\section*{Moir\'e overlay: the assumption of normal incidence}

A Moir\'e overlay target has a top grating of pitch $P_1$, shifted by $e$, over a bottom grating of pitch $P_2>P_1$. The mean of the fringe displacements in its $+1$ and $-1$ dark-field images is $Ge$, with gain $G=P_2/(P_2-P_1)$, provided that the two images carry the same stack phase. Normal incidence supplies this equality. A tilt of the illumination breaks it and leaves an overlay error, which we derive here.

\subsection*{Model and conventions}

The $x$ axis runs across the lines, $y$ along them, and $z$ down into the stack. Air, of index 1, fills $z<0$. A lossless oxide of index $n>1$ fills $z>0$ and continues below the bottom grating. The gratings are infinitely extended thin sheets at $z=0$ and $z=d$, so $d$ is the spacer thickness. The electric field points along $y$, has time dependence $\exp(-i\omega t)$ and vacuum wavenumber $k=2\pi/\lambda$, and obeys
\begin{equation}
\nabla^2E+k^2\left[\varepsilon(z)+\sigma_1(x)\,\delta(z)+\sigma_2(x)\,\delta(z-d)\right]E=0 ,
\end{equation}
where $\varepsilon$ is 1 in air and $n^2$ in the oxide. With $K_j=2\pi/P_j$, the sheets are
\begin{equation}
\sigma_1=2s_1\cos K_1(x-e),\qquad \sigma_2=2s_2\cos K_2x .
\end{equation}
The strengths $s_j$ are real positive lengths, and we work to first order in them (single scattering).

A plane wave of unit amplitude arrives in the $xz$ plane at angle $\theta$ to the normal. Its transverse wavenumber is $\kappa=k\sin\theta$, positive when the light moves towards $+x$ as it descends. A wave of transverse wavenumber $u$ has normal wavenumbers
\begin{equation}
p(u)=\sqrt{k^2-u^2},\qquad q(u)=\sqrt{n^2k^2-u^2}
\end{equation}
in air and oxide. An aberration-free objective of unit magnification, focused on $z=0$, forms the $+1$ image from the two beams $u=\kappa+K_j$ and the $-1$ image from the two beams $u=\kappa-K_j$. We require $|\sin\theta|+\lambda/P_1<\mathrm{NA}<1$, where NA is its numerical aperture. All four beams are then collected, and their $p$ and $q$ are real and positive.

\subsection*{The two images at any tilt}

Without gratings the field in the oxide is $E_0=\tau\exp[i\kappa x+iq(\kappa)z]$, with the Fresnel coefficient $\tau=2p(\kappa)/[p(\kappa)+q(\kappa)]$. A Fourier component $f\exp(iux)$ of $k^2\sigma_jE_0$ makes $\partial E/\partial z$ jump by $-f\exp(iux)$ across sheet $j$. The buried sheet therefore launches an upward wave of amplitude $if/(2q)$. This wave gains the phase $qd$ and crosses the surface with the factor $2q/(p+q)$, so its amplitude in air is
\begin{equation}
A(u)=\frac{if\exp[iq(u)d]}{p(u)+q(u)} .
\end{equation}
For the top sheet the jump condition gives the same expression with $d=0$. Adding the two beams of each image,
\begin{equation}
E_\pm=ik^2\tau\exp(i\kappa x)\left\{a_{1\pm}\exp[\pm iK_1(x-e)]+a_{2\pm}\exp[\pm iK_2x+i\phi_\pm]\right\},
\end{equation}
where $a_{j\pm}=s_j/[p(\kappa\pm K_j)+q(\kappa\pm K_j)]$ is real and positive. The stack phase
\begin{equation}\label{eq:phase}
\phi_\pm=d\left[q(\kappa)+q(\kappa\pm K_2)\right]
\end{equation}
is the sum of the phases of the downward and upward passages through the spacer. With $\Delta K=K_1-K_2$, the intensities are
\begin{equation}\label{eq:image}
|E_\pm|^2=k^4\tau^2\left[a_{1\pm}^2+a_{2\pm}^2+2a_{1\pm}a_{2\pm}\cos(\Delta K\,x-K_1e\mp\phi_\pm)\right].
\end{equation}
The fringes have the period $\Lambda=2\pi/\Delta K=P_1P_2/(P_2-P_1)$. Their displacements, defined as the positions of their maxima measured from $x=0$, are
\begin{equation}
x_\pm=\frac{K_1e\pm\phi_\pm}{\Delta K}\pmod{\Lambda}.
\end{equation}
The strengths $s_j$ have dropped out. Since $K_1/\Delta K=G$, the mean and the separation are
\begin{equation}\label{eq:mean}
\bar x=\frac{x_++x_-}{2}=Ge+\frac{\phi_+-\phi_-}{2\Delta K}\pmod{\Lambda/2},
\end{equation}
\begin{equation}\label{eq:sep}
x_+-x_-=\frac{\phi_++\phi_-}{\Delta K}\pmod{\Lambda}.
\end{equation}

\subsection*{Where normal incidence enters}

The function $q(u)$ is even, so at $\kappa=0$ Eq.~\eqref{eq:phase} gives one phase for both images:
\begin{equation}
\phi_+=\phi_-=\phi_0=kd\,(n+N),\qquad N=\sqrt{n^2-\lambda^2/P_2^2}.
\end{equation}
This is the step that uses the assumption. The stack phase now displaces the two fringe patterns oppositely, and Eq.~\eqref{eq:mean} reduces to $\bar x=Ge$. Because $\Lambda/G=P_1$, the mean fixes $e$ modulo $P_1/2$. The separation is $\Lambda\phi_0/\pi$ modulo $\Lambda$, so it fixes $\phi_0$ modulo $\pi$. The two ambiguities are linked: adding $P_1/2$ to $e$ and $\pi$ to $\phi_0$ leaves both images unchanged.

\subsection*{The correction for a tilt}

Define the overlay reading as $\hat e=\bar x/G$, on the branch $|\hat e|<P_1/4$, and let the overlay plus its error lie in that interval. Equation~\eqref{eq:mean} then gives $\hat e=e+\delta e$, with $\delta e=(\phi_+-\phi_-)/(2K_1)$.

The downward phase $d\,q(\kappa)$ is common to both images and cancels in this difference. The upward phases differ, because the tilt moves one beam away from the normal and the other towards it. Write $q_\pm=q(K_2\pm\kappa)$, which equals $q(\kappa\pm K_2)$. From $q_+^2-q_-^2=-4\kappa K_2$ we obtain
\begin{equation}\label{eq:closed}
\delta e=\frac{d\,(q_+-q_-)}{2K_1}=-\frac{P_1}{P_2}\,\frac{2\kappa d}{q_++q_-}.
\end{equation}
The error is odd in $\theta$ and independent of $e$. To expand it we use $q(K_2)=kN$ and $q''=-n^2k^2/q^3$, which give
\begin{equation}
q_++q_-=2kN\left[1-\frac{n^2\sin^2\theta}{2N^4}+O(\sin^4\theta)\right].
\end{equation}
Hence
\begin{equation}\label{eq:series}
\delta e=\delta e_1\left[1+\frac{n^2\sin^2\theta}{2N^4}+O(\sin^4\theta)\right],
\end{equation}
and the first correction to the overlay reading is
\begin{equation}\label{eq:first}
\boxed{\;\delta e_1=-\frac{P_1}{P_2}\,\frac{d\sin\theta}{\sqrt{n^2-\lambda^2/P_2^2}}\;}
\end{equation}

A larger gain does not suppress this error. As $P_2\to P_1$ the gain diverges, while $\delta e_1$ tends to the finite value $-d\sin\theta/\sqrt{n^2-\lambda^2/P_1^2}$. In the image, the error is magnified by the same factor $G$ as the overlay.

The separation, Eq.~\eqref{eq:sep}, depends on the average of the two phases,
\begin{equation}\label{eq:avg}
\frac{\phi_++\phi_-}{2}=\phi_0-\frac{kd}{2}\left(\frac1n+\frac{n^2}{N^3}\right)\sin^2\theta+O(\sin^4\theta).
\end{equation}
This average is even in $\theta$, so the separation carries no information on the sign of the tilt and has no first-order correction.

\subsection*{Size of the correction}

Take $P_1=740$~nm, $P_2=760$~nm and $d=300$~nm. We assume $n=1.46$, $\lambda=500$~nm and $\mathrm{NA}=0.8$; the numbers that follow belong to this model. The gain is $G=38$, the fringe period is $\Lambda=28.1~\mu$m, and $N=1.303$. At normal incidence the stack phase is $\phi_0=10.42$~rad, and the separation reduced modulo $\Lambda$ is $8.89~\mu$m. An assumed overlay of $5$~nm gives a mean displacement of $190$~nm.

The table lists the error from Eq.~\eqref{eq:closed} for three assumed tilts, all of which meet the aperture condition. Its last two columns compare the relative departure from Eq.~\eqref{eq:first} with the next term of Eq.~\eqref{eq:series}, in parts per million.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\theta$ (mrad) & $\delta e$ (nm) & $G\,\delta e$ (nm) & $\delta e/\delta e_1-1$ (ppm) & $n^2\sin^2\theta/(2N^4)$ (ppm)\\
\hline
$1.0$ & $-0.224$ & $-8.52$ & $0.369$ & $0.369$\\
$5.0$ & $-1.12$ & $-42.6$ & $9.23$ & $9.23$\\
$20.0$ & $-4.48$ & $-170$ & $148$ & $148$\\
\hline
\end{tabular}
\end{center}

At $1.0$~mrad the error amounts to $4.5$\% of the assumed overlay. The half-difference $(\phi_+-\phi_-)/2$ is then $-1.90$~mrad, whereas the average phase in Eq.~\eqref{eq:avg} changes by $-3.11~\mu$rad. For an assumed error budget of $0.1$~nm, Eq.~\eqref{eq:first} limits the tilt to $|\theta|<0.446$~mrad.

The error magnitude $|\delta e|$ from Eq.~\eqref{eq:closed} is plotted against the tilt for spacers of 100, 300 and 900~nm, with $P_1$, $P_2$, $n$ and $\lambda$ as above. On the logarithmic axes the curves are practically straight lines of unit slope, as Eq.~\eqref{eq:first} predicts, and the tilt at which they cross the budget falls in inverse proportion to $d$. For $d=300$~nm the error equals the assumed overlay itself at about $22$~mrad.

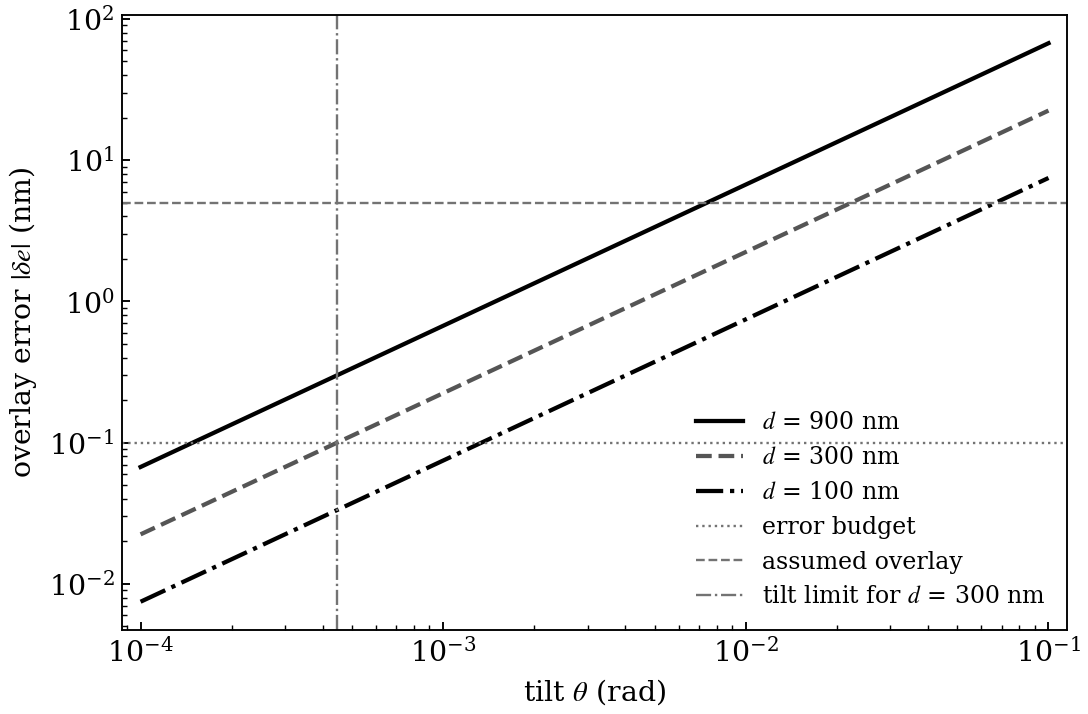

A change of wavelength at fixed $n$ and $\theta$ cannot remove the error. The aperture condition implies $\lambda/P_2<1$, so $\sqrt{n^2-1}<N<n$. At $1.0$~mrad this confines $|\delta e_1|$ between $0.200$ and $0.275$~nm.

\subsection*{Restoring the cancellation}

Turning the target by half a turn about the $z$ axis, with the illumination fixed, replaces $e$ by $-e$ in the instrument's frame and leaves $\sigma_2$ and $\kappa$ unchanged. The two readings are $\hat e_0=e+\delta e$ and $\hat e_\pi=-e+\delta e$, so
\begin{equation}
e=\frac{\hat e_0-\hat e_\pi}{2},\qquad \delta e=\frac{\hat e_0+\hat e_\pi}{2}.
\end{equation}
This holds to all orders in the tilt, as long as both readings lie on the chosen branch.

A mirror-symmetric source also restores the result. The fringe term of Eq.~\eqref{eq:image} is $2\,\mathrm{Re}\{W_\pm\exp[\pm i(\Delta K\,x-K_1e)]\}$, with $W_\pm=k^4\tau^2a_{1\pm}a_{2\pm}\exp(-i\phi_\pm)$. Since $p$ and $q$ are even, $W_+(-\kappa)=W_-(\kappa)$. Two mutually incoherent waves of equal amplitude at $\pm\theta$ therefore give both images the same coefficient, $W_+(\kappa)+W_-(\kappa)$. Provided that this sum is nonzero, its phase displaces the two fringe patterns oppositely, and their mean displacement is again $eP_2/(P_2-P_1)$.